One unknown voltage: how a gate resistor loads an off FET

THE MODEL

Reduce a switched-off SOI FET to three ideal elements:

• a capacitance Cg from drain to gate,
• an equal capacitance Cg from gate to source,
• a resistor Rg from gate to a constant control voltage.

The source is grounded. The constant control voltage carries no RF signal, so the far end of Rg is RF ground. The channel does not conduct, the capacitances are constant, and there is no other path from the drain.

Conventions: signals vary as exp(jωt), phasors are peak amplitudes, V is the drain voltage, Vg the gate voltage, and I the current flowing into the drain. The drain admittance is Y = I/V = G + jωC, which defines the shunt conductance G and the gate-path capacitance C. The dimensionless frequency is x = ωCgRg.

PAUSE 1. What does the drain see if Rg is zero? What if Rg is infinite?

With Rg = 0 the gate is grounded, and the drain sees Cg. With Rg infinite the two capacitors are in series, and the drain sees Cg/2. Neither case dissipates power. A finite, nonzero Rg carries current and does dissipate power, so at fixed frequency the loss must peak at some intermediate Rg.

SOLVING FOR THE GATE

The current arriving through the drain-side capacitor leaves through the source-side capacitor and the resistor:

jωCg(V − Vg) = jωCgVg + Vg/Rg

Multiply by Rg and collect Vg:

Vg/V = jx/(1 + 2jx)

PAUSE 2. Which voltage drives the drain current: V, Vg or their difference?

It is the difference, because the drain connects to the gate-drain capacitor alone:

I = jωCg(V − Vg) = jωCgV(1 + jx)/(1 + 2jx)

Since ωCg = x/Rg,

Y = (1/Rg) · jx(1 + jx)/(1 + 2jx)

Multiply numerator and denominator by 1 − 2jx. The numerator becomes

jx(1 + jx)(1 − 2jx) = jx(1 + 2x² − jx) = x² + jx(1 + 2x²)

and the denominator becomes 1 + 4x². Separating real and imaginary parts gives the result:

G = (1/Rg) · x²/(1 + 4x²)
C = Cg · (1 + 2x²)/(1 + 4x²)

A HAND CHECK

PAUSE 3. Set x = 1/2. Find Vg/V first, then G from the power in the resistor.

The gate ratio is (j/2)/(1 + j) = (1 + j)/4, whose squared magnitude is 1/8. The resistor dissipates |Vg|²/(2Rg) = |V|²/(16Rg). The drain delivers G|V|²/2. Equating the two gives G = 1/(8Rg), which agrees with the formula. The capacitance at this point is 3Cg/4, halfway between its two limits.

THE HIGH-FREQUENCY LIMIT

PAUSE 4. As x grows without bound, does G approach 1/Rg or something smaller?

The capacitors become a divider with Vg/V → 1/2. The resistor then receives half the drain voltage and one quarter of the power it would take if connected straight to the drain. Hence

G → 1/(4Rg) and C → Cg/2

NUMBERS AT THE OPERATING POINT

Take Rg = 1000 Ω, a frequency of 28 GHz and an assumed Cg of 50 fF. The values below belong to this model device.

x = 8.80
Vg/V = 0.498 + j · 0.0283
G = 249.2 μS
1/(4Rg) = 250.0 μS
C = 25.08 fF
Cg/2 = 25.00 fF

The conductance has reached 99.68 % of its high-frequency limit. For a drain amplitude of 1 V, the resistor dissipates G|V|²/2 = 125 μW.

CHANGING THE RESISTOR

PAUSE 5. Keep the frequency and Cg fixed. Will a larger Rg raise or lower G here?

Write the conductance with the fixed quantity ωCg in front:

G = ωCg · x/(1 + 4x²)

At fixed ωCg, x is proportional to Rg. The derivative of x/(1 + 4x²) is (1 − 4x²)/(1 + 4x²)². It is positive below x = 1/2 and negative above. The greatest conductance is therefore ωCg/4, reached at Rg = 1/(2ωCg).

For the model device this worst resistor is 56.8 Ω, and it gives G = 2200 μS. The chosen resistor lies above it, so a larger Rg lowers the loss.

Rg is varied in the plot, with the frequency held at 28 GHz and Cg at 50 fF. The conductance G rises to its peak at the worst resistor, then falls and approaches the high-frequency limit 1/(4Rg). At the chosen resistor the two curves nearly coincide.

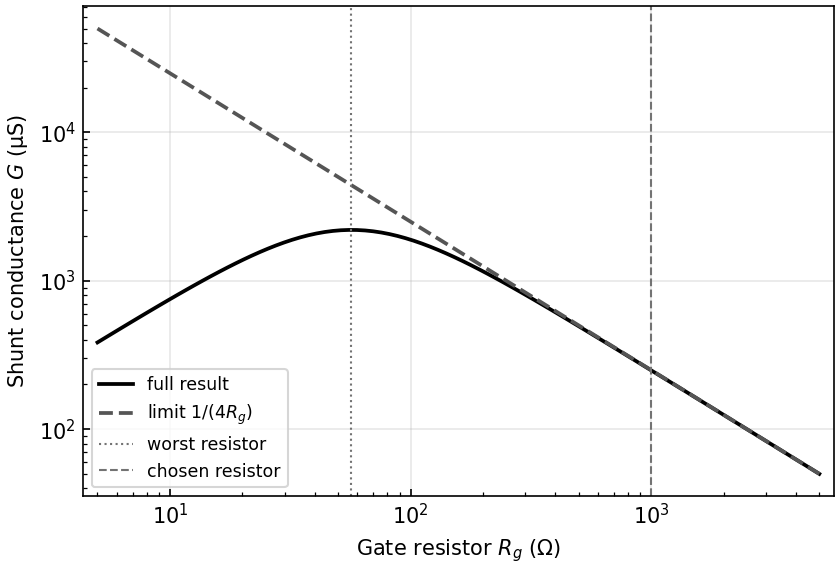

The price is switching speed. Suppose the control voltage steps while drain and source are held at fixed voltages and the FET stays off, so that both capacitances keep their values. The capacitors then charge in parallel through Rg, with time constant

τ = 2RgCg, so that ωτ = 2x

Here τ = 100 ps. Doubling Rg changes G from 249 to 125 μS and τ from 100 to 200 ps.

COMPARISON WITH UNEQUAL CAPACITANCES

Now let the gate-drain and gate-source capacitances be Cgd and Cgs. Define a = ωCgdRg and b = ωCgsRg. The same current balance gives

Y = (1/Rg) · ja(1 + jb)/(1 + j(a + b))

and its two parts are

G = (1/Rg) · a²/[1 + (a + b)²]
C = Cgd · [1 + b(a + b)]/[1 + (a + b)²]

PAUSE 6. Which feature of this general statement produces the factor 1/4?

At high frequency G tends to (1/Rg) · [Cgd/(Cgd + Cgs)]². The bracket is the capacitive divider ratio, and equal capacitances make it 1/2. Setting a = b = x reproduces both formulas of the symmetric model for every x.

The general form also shows why three elements are needed. Without Cgd no drain current flows. Without Cgs, b = 0 and the high-frequency conductance becomes 1/Rg. Replacing Rg by a short or an open circuit removes the loss. The symmetric circuit with its single unknown voltage is thus the smallest version of this network that gives the limit 1/(4Rg).

TRY IT

Add a lossless capacitance Cds directly from drain to source. What changes?

The source is grounded, so Cds lies in parallel with the gate path and adds jωCds to Y. The total capacitance becomes C + Cds, while G keeps its value.